# Sum rule for the material displaced by an isolated mask

## Statement

A gas layer of thickness $d$ and diffusivity $D$ lies over a surface that consumes the growth species at the rate $kn$ per area. An inert stripe mask has width $w$. Let $\mathrm{Da}=kd/D$, let $n_s$ be the surface concentration without a mask, and let $\theta=n/n_s-1$ at the surface. On open surface $\theta$ is also the relative excess growth rate. Define, per unit stripe length,

$$E=\int_{\rm open}\theta\,dx,\qquad M=\int_{\rm mask}\theta\,dx .$$

With the concentration $n_0$ fixed at the top of the layer,

$$E=\frac{w\,\mathrm{Da}-M}{1+\mathrm{Da}} .$$

With the supply flux fixed at its maskless value $kn_s$, $E=w$.

**Premises:** steady state, constant $D$, diffusion alone in the layer, first-order consumption, no surface migration, and a disturbance that is integrable and has no lateral flux at its outer ends.

## Smallest model

One masked cell of width $w$ exchanges gas with open cells on both sides, of total width $b$ and, by symmetry, equal concentration. The outer edges are sealed. With total lateral exchange coefficient $G$,

$$w\tfrac{D}{d}(n_0-n_m)=G(n_m-n_o),$$
$$b\tfrac{D}{d}(n_0-n_o)+G(n_m-n_o)=kb\,n_o .$$

Without a mask, $D(n_0-n_s)/d=kn_s$, so $n_0=(1+\mathrm{Da})n_s$. Put $\lambda=Gd/D$ and $S=w\lambda+b(1+\mathrm{Da})(w+\lambda)$. The solution is

$$\theta_o=\frac{\lambda w\,\mathrm{Da}}{S},\qquad \theta_m=\frac{w\,\mathrm{Da}\,[\lambda+b(1+\mathrm{Da})]}{S}.$$

Here $E=b\theta_o$ and $M=w\theta_m$. Therefore

$$w\,\mathrm{Da}-M=\frac{w\,\mathrm{Da}\,\lambda b(1+\mathrm{Da})}{S}=(1+\mathrm{Da})E,$$

which is the sum rule.

For fixed flux, replace the two supply terms by $wkn_s$ and $bkn_s$. Adding the balances gives $(w+b)n_s=bn_o$, so $\theta_o=w/b$ and $E=w$. The mask balance gives $\theta_m=w/b+w\,\mathrm{Da}/\lambda$.

## Numbers

Consider a model of low-pressure InAs growth limited by one indium-bearing species. The mask width is $w=$ 2 mm. The assumed parameters are $b=$ 10 mm, $d=$ 1 cm, $D=$ 20 cm²/s, $k=$ 22 cm/s and $G=$ 40 cm²/s. They give $\mathrm{Da}=$ 1.10.

| Quantity | Fixed $n_0$ | Fixed flux |
|---|---:|---:|
| $\theta_o$ | 0.0876 | 0.200 |
| $\theta_m$ | 0.180 | 0.310 |
| $M$ (mm) | 0.359 | 0.620 |
| $E=b\theta_o$ (mm) | 0.876 | 2 |
| $E$ from the sum rule (mm) | 0.876 | 2 |

## Proof for the continuous layer

Subtract the maskless profile:

$$v(x,z)=\frac{n(x,z)}{n_s}-1-\frac{kz}{D}.$$

Then $\nabla^2v=0$. At $z=0$, $\partial_zv=(k/D)v$ on open surface and $\partial_zv=-k/D$ on the mask. Let $V(z)=\int v\,dx$. The lateral flux vanishes at the ends, so $V''=0$. Integrating the surface conditions gives

$$V(0)=E+M,\qquad V'(0)=\frac{k}{D}(E-w).$$

For fixed $n_0$, $V(d)=0$, hence $V'(0)=-V(0)/d$ and

$$\mathrm{Da}(E-w)=-(E+M),$$

which rearranges to the stated rule. For fixed flux, $V'(d)=0$, hence $V'(0)=0$ and $E=w$.

## Comparison

Adding the two cell balances cancels $G$, just as integrating over $x$ removes lateral diffusion. Both give the same relation between $E$ and $M$; in the cell model $G$ enters $E$ at fixed $n_0$ through $M$ alone. The rule also gives

$$w-E=\frac{w+M}{1+\mathrm{Da}},$$

the part of the displaced material that appears as reduced supply through the top instead of extra growth.

How much of the displaced material returns as extra growth when the surface consumes the species faster? The plot shows $E$ in the cell model against $\mathrm{Da}$, varied through $k$, for $G=$ 40 and 4 cm²/s, with $w=$ 2 mm, $b=$ 10 mm, $d=$ 1 cm and $D=$ 20 cm²/s held fixed. At fixed $n_0$, $E$ rises with $\mathrm{Da}$ and levels off below the fixed-flux value $w$; the remaining gap $w-E$ is larger for the weaker lateral exchange.

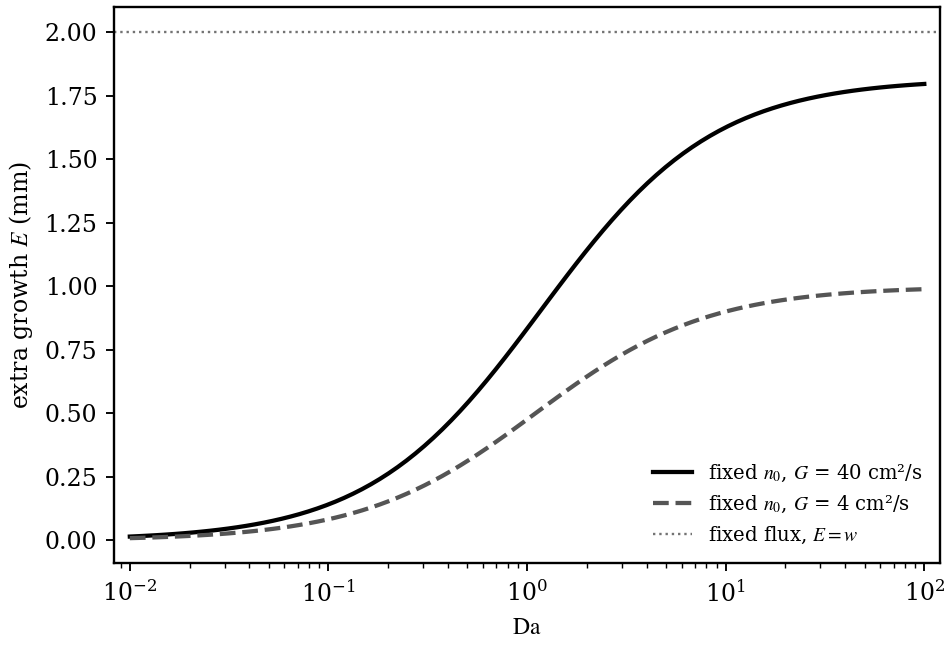

